\textbf{Student:} If every adsorbed molecule carries the same dipole, the work function should change in proportion to the number of molecules. Why should the curve bend, let alone turn around?

\textbf{Lecturer:} Because each molecule is polarized by the field of all the others, so its dipole depends on the density. We will derive that dependence, the Topping formula, from five premises. I use SI units, $e>0$ is the elementary charge, and the $z$ axis points from the substrate into the vacuum.

\begin{enumerate}
\item Identical molecules occupy every point of an infinite square or hexagonal Bravais lattice in the plane $z=0$, with $N$ molecules per unit area. When $N$ changes, the lattice keeps its shape and its spacing $b$ adjusts.
\item Each molecule is a point dipole along $z$, and all have the same moment $p$, counted positive when the positive end faces the vacuum. This moment includes the charge rearrangement caused by adsorption.
\item The moment responds linearly to the $z$ component $E$ of the field that the other molecules produce at its site:
\begin{equation}
p=p_0+4\pi\varepsilon_0\,a\,E .
\label{eq:response}
\end{equation}
The moment $p_0\neq0$ and the polarizability volume $a>0$ belong to an isolated adsorbed molecule and do not depend on $N$.
\item The molecules interact through the vacuum dipole field. The substrate enters through the values of $p_0$ and $a$ and in no other way.
\item The layer changes the work function $\phi$ by the electrostatic potential step that it adds, while the Fermi level stays fixed relative to the potential inside the substrate.
\end{enumerate}

The factor $4\pi\varepsilon_0$ in Eq.~\eqref{eq:response} fixes the convention: the SI polarizability is $4\pi\varepsilon_0a$, so $a$ is a volume.

\textbf{Student:} A dipole's field points along the dipole on its axis. Why should parallel neighbours weaken each other instead of reinforcing each other?

\textbf{Lecturer:} The neighbours lie beside each other, off the axis. A dipole at the origin produces, at lateral distance $r$ and height $z$, the potential
\begin{equation}
v(r,z)=\frac{p}{4\pi\varepsilon_0}\,\frac{z}{(r^2+z^2)^{3/2}} .
\label{eq:potential}
\end{equation}
Differentiating with respect to $z$ gives the normal field,
\begin{equation}
E_z(r,z)=-\frac{\partial v}{\partial z}
=\frac{p}{4\pi\varepsilon_0}\,\frac{2z^2-r^2}{(r^2+z^2)^{5/2}} .
\label{eq:field}
\end{equation}
On the axis, $r=0$, this has the sign of $p$, as you say. In the plane $z=0$ it equals $-p/(4\pi\varepsilon_0r^3)$ and opposes the dipole. The lateral field vanishes there, because $v$ is zero throughout the plane away from the origin. Adding the contributions from all lattice vectors $\mathbf R$ of length $R$, we find
\begin{equation}
E=-\frac{p}{4\pi\varepsilon_0}\sum_{\mathbf R\neq0}\frac{1}{R^3} .
\label{eq:sum}
\end{equation}
Every site of a Bravais lattice has the same surroundings, so every molecule feels this same field, consistent with premise 2.

\textbf{Student:} That sum has infinitely many terms of one sign. Does it converge, and why not keep just the nearest neighbours?

\textbf{Lecturer:} It converges by the integral test: the region beyond a radius $L$ corresponds to $\int_L^\infty 2\pi rN\,r^{-3}\,dr=2\pi N/L$, which is finite. To see what the nearest neighbours supply, we evaluate the whole sum.

With integers $m$ and $n$, the square lattice has $R^2=b^2(m^2+n^2)$ and $N=1/b^2$. The hexagonal lattice has two primitive vectors of length $b$ at $60^\circ$, so $R^2=b^2(m^2+mn+n^2)$ and $N=2/(\sqrt3\,b^2)$. Taking out the spacing leaves two pure numbers,
\begin{equation}
S_{\rm s}=\sum_{(m,n)\neq(0,0)}\frac{1}{(m^2+n^2)^{3/2}},\qquad
S_{\rm h}=\sum_{(m,n)\neq(0,0)}\frac{1}{(m^2+mn+n^2)^{3/2}} .
\label{eq:S}
\end{equation}
Eliminating $b$ in favour of $N$ then gives, for either lattice,
\begin{equation}
\sum_{\mathbf R\neq0}\frac{1}{R^3}=\frac{S}{b^3}=\kappa N^{3/2},\qquad
\kappa_{\rm s}=S_{\rm s},\qquad
\kappa_{\rm h}=\left(\frac{\sqrt3}{2}\right)^{3/2}S_{\rm h} .
\label{eq:kappa}
\end{equation}
The power $3/2$ arises because the field falls as the inverse cube of a spacing that varies as $N^{-1/2}$.

\textbf{Student:} With a remainder that falls as $1/L$, doubling the radius merely halves the error. How do you get the constants?

\textbf{Lecturer:} Group the terms by the integer value $k$ of the quadratic form, and use the divisor theorems of number theory for these two forms. For $k\geq1$, the number of integer pairs with $m^2+n^2=k$ is $4\sum_{j|k}\chi_{\rm s}(j)$, where the sum runs over the positive divisors $j$ of $k$. Here $\chi_{\rm s}(j)$ is $+1$ or $-1$ when $j$ leaves remainder 1 or 3 on division by 4, and zero for even $j$. The number of pairs with $m^2+mn+n^2=k$ is $6\sum_{j|k}\chi_{\rm h}(j)$, where $\chi_{\rm h}(j)$ is $+1$, $-1$ or $0$ when $j$ leaves remainder 1, 2 or 0 on division by 3. For $k=1,2,3,4$ the hexagonal rule gives 6, 0, 6 and 6 sites.

Now write $k=jl$. The double series over $j$ and $l$ converges absolutely, so it factorizes:
\begin{equation}
S_{\rm s}=4\,\zeta(3/2)\,L_{\rm s},\qquad
S_{\rm h}=6\,\zeta(3/2)\,L_{\rm h},\qquad
L_{\rm s,h}=\sum_{j=1}^\infty\frac{\chi_{\rm s,h}(j)}{j^{3/2}} ,
\label{eq:factor}
\end{equation}
where $\zeta(3/2)=\sum_{l\geq1}l^{-3/2}$ is a value of the Riemann zeta function. Insert $j^{-3/2}=\int_0^\infty t^{1/2}e^{-jt}\,dt/\Gamma(3/2)$, in which $e^{-jt}$ denotes the exponential. The sums over $j$ become geometric series, $(e^{-t}-e^{-3t})/(1-e^{-4t})$ for the square lattice and $(e^{-t}-e^{-2t})/(1-e^{-3t})$ for the hexagonal one. Cancelling common factors leaves
\begin{equation}
L_{\rm s}=\frac{1}{\Gamma(3/2)}\int_0^\infty\frac{t^{1/2}\,dt}{2\cosh t},\qquad
L_{\rm h}=\frac{1}{\Gamma(3/2)}\int_0^\infty\frac{t^{1/2}\,dt}{1+2\cosh t} .
\label{eq:L}
\end{equation}
Quadrature gives $L_{\rm s}=0.86450$ and $L_{\rm h}=0.70397$. With $\zeta(3/2)=2.6124$, the constants are
\begin{equation}
\kappa_{\rm s}=S_{\rm s}=9.034,\qquad
S_{\rm h}=11.034,\qquad
\kappa_{\rm h}=8.893 .
\label{eq:values}
\end{equation}
The six nearest neighbours of the hexagonal lattice supply the fraction $6/S_{\rm h}$ of the field, which is 54\,\%.

\textbf{Student:} The hexagonal sum $S$ is the larger one, yet its $\kappa$ is the smaller. Isn't that contradictory?

\textbf{Lecturer:} They answer different questions: $S$ compares the lattices at equal spacing, and $\kappa$ compares them at equal density. At equal density the hexagonal spacing is larger by the factor $(2/\sqrt3)^{1/2}=1.075$, and the cube of that factor outweighs the larger $S$.

We can now close the loop between field and moment. Equations~\eqref{eq:sum} and \eqref{eq:kappa} give $E=-\kappa N^{3/2}p/(4\pi\varepsilon_0)$. On substitution into Eq.~\eqref{eq:response} the factors $4\pi\varepsilon_0$ cancel:
\begin{equation}
p=p_0-xp,\qquad x\equiv\kappa aN^{3/2}=\frac{Sa}{b^3} .
\label{eq:loop}
\end{equation}
Solving for $p$ yields the Topping formula,
\begin{equation}
p=\frac{p_0}{1+\kappa aN^{3/2}} .
\label{eq:topping}
\end{equation}
Since $x$ is positive and grows with $N$, the moment keeps its sign and shrinks steadily as the layer is compressed.

\textbf{Student:} I have two objections. Correcting the moment step by step gives $p_0(1-x+x^2-\cdots)$, which diverges for $x\geq1$. And haven't you counted each pair twice by leaving out a factor $1/2$?

\textbf{Lecturer:} Equation~\eqref{eq:loop} is linear, and we solved it without a series, so the solution needs just $1+x\neq0$. An energy argument confirms this and locates your factor $1/2$. Changing the moment from $p_0$ to $p$ costs $(p-p_0)^2/(8\pi\varepsilon_0a)$, since minimizing that expression plus $-pE$ at fixed $E$ reproduces Eq.~\eqref{eq:response}. The interaction energy per molecule is $-pE/2$, because each pair is shared by two molecules. The energy per molecule is therefore
\begin{equation}
u(p)=\frac{(p-p_0)^2+xp^2}{8\pi\varepsilon_0a},\qquad
\frac{du}{dp}=\frac{(1+x)p-p_0}{4\pi\varepsilon_0a} .
\label{eq:energy}
\end{equation}
The interaction term is quadratic in $p$, so differentiation removes the $1/2$. The derivative vanishes at the Topping moment, and the second derivative, $(1+x)/(4\pi\varepsilon_0a)$, is positive. Among the states with equal moments admitted by premise 2, Eq.~\eqref{eq:topping} is thus the energy minimum for every $x>0$.

\textbf{Student:} To get the work function you will want to smear the dipoles into a uniform sheet. You have just relied on their being discrete. Can you have it both ways?

\textbf{Lecturer:} The potential step follows from the discrete lattice itself. The total potential $V$ is the sum of Eq.~\eqref{eq:potential} over all sites. Average it over one unit cell, of area $1/N$, at fixed $z\neq0$. The cells, shifted by all lattice vectors, tile the plane, so the sum of cell integrals becomes one integral over the plane:
\begin{equation}
\overline V(z)=N\int_0^\infty v(r,z)\,2\pi r\,dr
=\frac{Np}{2\varepsilon_0}\left[-\frac{z}{\sqrt{r^2+z^2}}\right]_{r=0}^{r=\infty}
=\frac{Np}{2\varepsilon_0}\,\mathrm{sgn}\,z .
\label{eq:average}
\end{equation}
The rest of $V$ is a Fourier series over the nonzero reciprocal lattice vectors $\mathbf G$. Away from the plane each component obeys Laplace's equation and stays bounded at large $|z|$, so it decays as $\exp(-|\mathbf G||z|)$. Far from the layer the average alone survives, and the potential on the vacuum side exceeds that on the substrate side by $Np/\varepsilon_0$. The depolarizing field $E$ is a different quantity: it is taken at a lattice point, with the dipole at that point left out.

An electron has potential energy $-eV$. The vacuum level therefore shifts by $-eNp/\varepsilon_0$ relative to the substrate, and by premise 5 this is the change in work function:
\begin{equation}
\Delta\phi=-\frac{eNp}{\varepsilon_0}
=-\frac{ep_0}{\varepsilon_0}\,\frac{N}{1+\kappa aN^{3/2}} .
\label{eq:work}
\end{equation}
Dipoles with their positive ends toward the vacuum lower the work function. As $N\to0$ the slope tends to $-ep_0/\varepsilon_0$, which is the proportionality you expected at the start.

\textbf{Student:} I accept that the curve bends. But every added molecule brings a dipole of the same sign. How can the total ever decrease?

\textbf{Lecturer:} The added molecule also weakens all those already present. From $N\,dx/dN=3x/2$ we get $N\,dp/dN=-\tfrac32\,px/(1+x)$, and hence
\begin{equation}
\frac{d(Np)}{dN}=p-\frac32\,\frac{x}{1+x}\,p
=p_0\,\frac{1-x/2}{(1+x)^2} .
\label{eq:slope}
\end{equation}
In the middle expression the first term is the newcomer's own moment, and the second is the loss shared among the others. The loss overtakes the gain at $x=2$, where the derivative changes sign for the one time on $N>0$. The magnitude $|\Delta\phi|$ therefore has a single maximum, which I mark with a star:
\begin{equation}
\kappa aN_*^{3/2}=2,\qquad
N_*=\left(\frac{2}{\kappa a}\right)^{2/3},\qquad
p_*=\frac{p_0}{3},\qquad
\Delta\phi_*=-\frac{eN_*p_0}{3\varepsilon_0} .
\label{eq:extremum}
\end{equation}
For $p_0>0$ this is a minimum of the work function. Its position is set by $a$ and the lattice type and is independent of $p_0$. Dividing Eq.~\eqref{eq:work} by $\Delta\phi_*$ and writing $y=N/N_*$, so that $x=2y^{3/2}$, removes all the parameters:
\begin{equation}
\frac{\Delta\phi}{\Delta\phi_*}=\frac{3y}{1+2y^{3/2}} .
\label{eq:scaled}
\end{equation}

\textbf{Student:} Then must every dipole layer that obeys your premises show the extremum?

\textbf{Lecturer:} No, the layer has to reach the density $N_*$. Suppose that it is full at a smallest spacing $b_{\min}$. By Eq.~\eqref{eq:loop}, the largest available $x$ is $Sa/b_{\min}^3$. The curve passes through the extremum before the layer is full if and only if
\begin{equation}
a>\frac{2\,b_{\min}^3}{S} .
\label{eq:criterion}
\end{equation}
Otherwise $|\Delta\phi|$ rises all the way to saturation.

\textbf{Student:} Premise 4 still bothers me. Above a conductor each dipole has an image. Doesn't that double both the field and the potential step?

\textbf{Lecturer:} Replace premise 4 for a moment by a grounded perfect conductor filling $z<-h$. Reflection reverses both the sign of each charge and the order of the two charges along $z$. The image of a normal dipole is thus a parallel dipole of the same moment, at $z=-2h$. A molecule's own image is present for an isolated molecule too, so its effect is already contained in $p_0$ and $a$. The images of the other molecules contribute Eq.~\eqref{eq:field} with $z=2h$, giving
\begin{equation}
E=-\frac{p}{4\pi\varepsilon_0}\sum_{\mathbf R\neq0}
\left[\frac{1}{R^3}+\frac{R^2-8h^2}{(R^2+4h^2)^{5/2}}\right] .
\label{eq:image}
\end{equation}
The second term is bounded in magnitude by $2/R^3$, so we may take the limit $h/b\to0$ term by term. The bracket then tends to $2/R^3$, and in that limit the field does double.

For the step, apply Eq.~\eqref{eq:average} to both sheets. Between the conductor and the molecules their average potentials cancel, and above the molecules they add to $Np/\varepsilon_0$. The step is the same as before, with $p$ the moment of the molecule without its image. In the limit $h/b\to0$, then, Eqs.~\eqref{eq:topping} and \eqref{eq:work} to \eqref{eq:criterion} hold with $a$ replaced by $2a$. At finite $h/b$ the sum in Eq.~\eqref{eq:image} is no longer proportional to $N^{3/2}$, and the condition $x=2$ does not follow from our derivation.

\textbf{Student:} Then show me what the original five premises give for NH$_3$ on the basal plane of Ru.

\textbf{Lecturer:} We treat a model of that system with three assumed parameters, so the results belong to the model. Represent the surface by a hexagonal net of assumed spacing $d=0.27$ nm. Give each molecule an assumed moment $p_0=2$ debye, with the positive end toward the vacuum, and an assumed polarizability volume $a=6$ \AA$^3$. Take the layer to be hexagonal at every density, without tying the molecules to substrate sites.

The net has $N_0=2/(\sqrt3\,d^2)=15.8$ sites per nm$^2$. Define the coverage as $\theta=N/N_0=d^2/b^2$ and let it run up to 1. With the hexagonal lattice sum,
\begin{equation}
x=\frac{S_{\rm h}a}{d^3}\,\theta^{3/2}=3.36\,\theta^{3/2},\qquad
\Delta\phi=-\frac{eN_0p_0}{\varepsilon_0}\,\frac{\theta}{1+x}
=-(11.9\ \mathrm{eV})\,\frac{\theta}{1+x} .
\label{eq:model}
\end{equation}
The table compares this lowering of the work function with that for rigid dipoles, which keep the moment $p_0$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ & $x$ & $p$ (debye) & $-\Delta\phi$, rigid (eV) & $-\Delta\phi$, Topping (eV)\\
\hline
$1/9$ & 0.125 & 1.78 & 1.33 & 1.18\\
$1/4$ & 0.420 & 1.41 & 2.98 & 2.10\\
$1/2$ & 1.19 & 0.914 & 5.97 & 2.73\\
0.707 & 2 & 0.667 & 8.44 & 2.81\\
$1$ & 3.36 & 0.458 & 11.9 & 2.74\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:extremum} puts the work-function minimum at $N_*=11.2$ nm$^{-2}$, that is, at $\theta_*=0.707$ and a molecular spacing of 0.321 nm. Its depth is $|\Delta\phi_*|=2.81$ eV. Using the square-lattice constant instead would multiply both $N_*$ and the depth by $(\kappa_{\rm h}/\kappa_{\rm s})^{2/3}=0.990$.

\textbf{Student:} And if the molecules cannot pack that closely, and the layer is full at $\theta=1/4$?

\textbf{Lecturer:} Then $b_{\min}=2d$, and Eq.~\eqref{eq:criterion} demands $a>28.5$ \AA$^3$, which the assumed value does not meet. The work function falls monotonically and ends 2.10 eV below its clean value, with each moment reduced by 30\,\%. If the layer can be compressed to $\theta=1$, the requirement is $a>3.57$ \AA$^3$, which is met. The model's work function then passes through its minimum at $\theta_*=0.707$ and rises again by 0.078 eV before the layer is full.

The three curves of $\Delta\phi$ against coverage start with the same slope, but the larger the polarizability volume, the earlier and shallower the minimum. All have $p_0=2$ debye and $d=0.27$ nm, and the threshold values $a=28.5$ \AA$^3$ and $a=3.57$ \AA$^3$ put the minimum exactly at $\theta=1/4$ and $\theta=1$, respectively. The curve for the assumed $a=6$ \AA$^3$ lies between them: it is still falling at $\theta=1/4$ and rises only slightly beyond $\theta_*=0.707$.

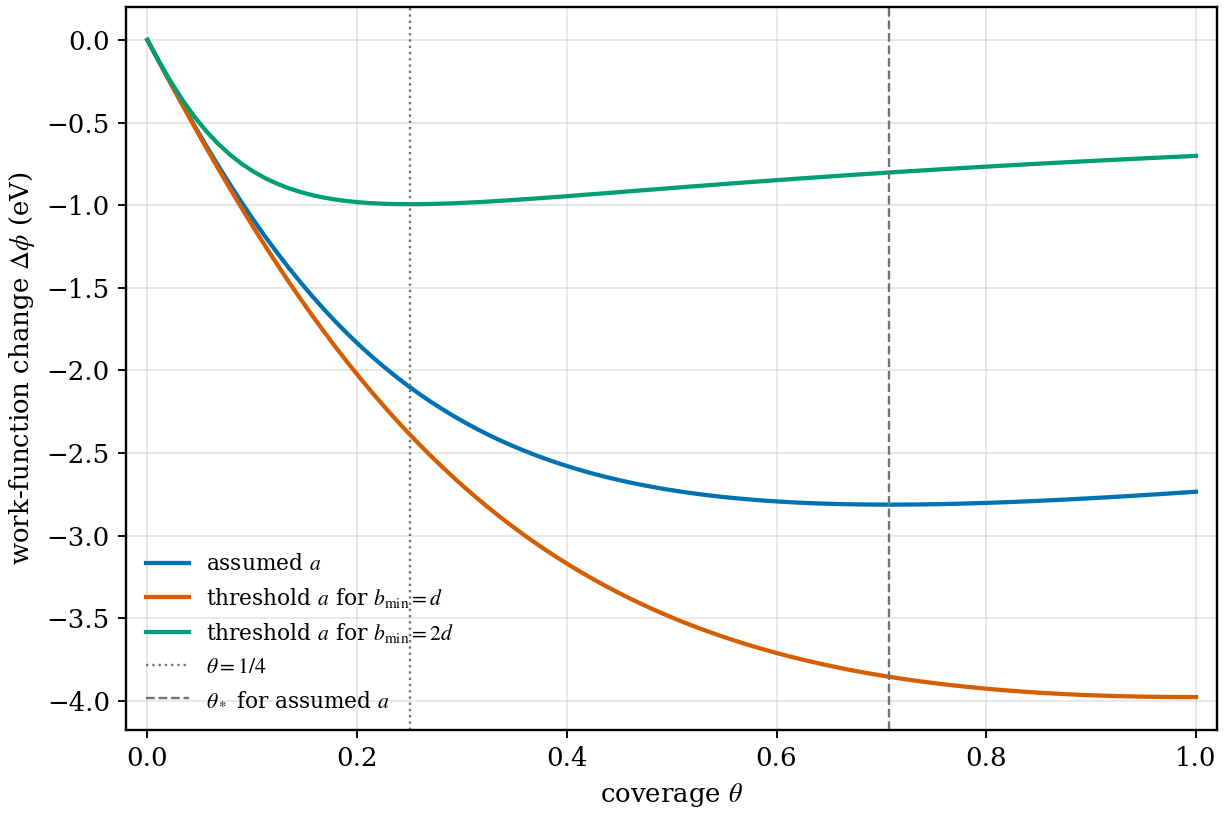

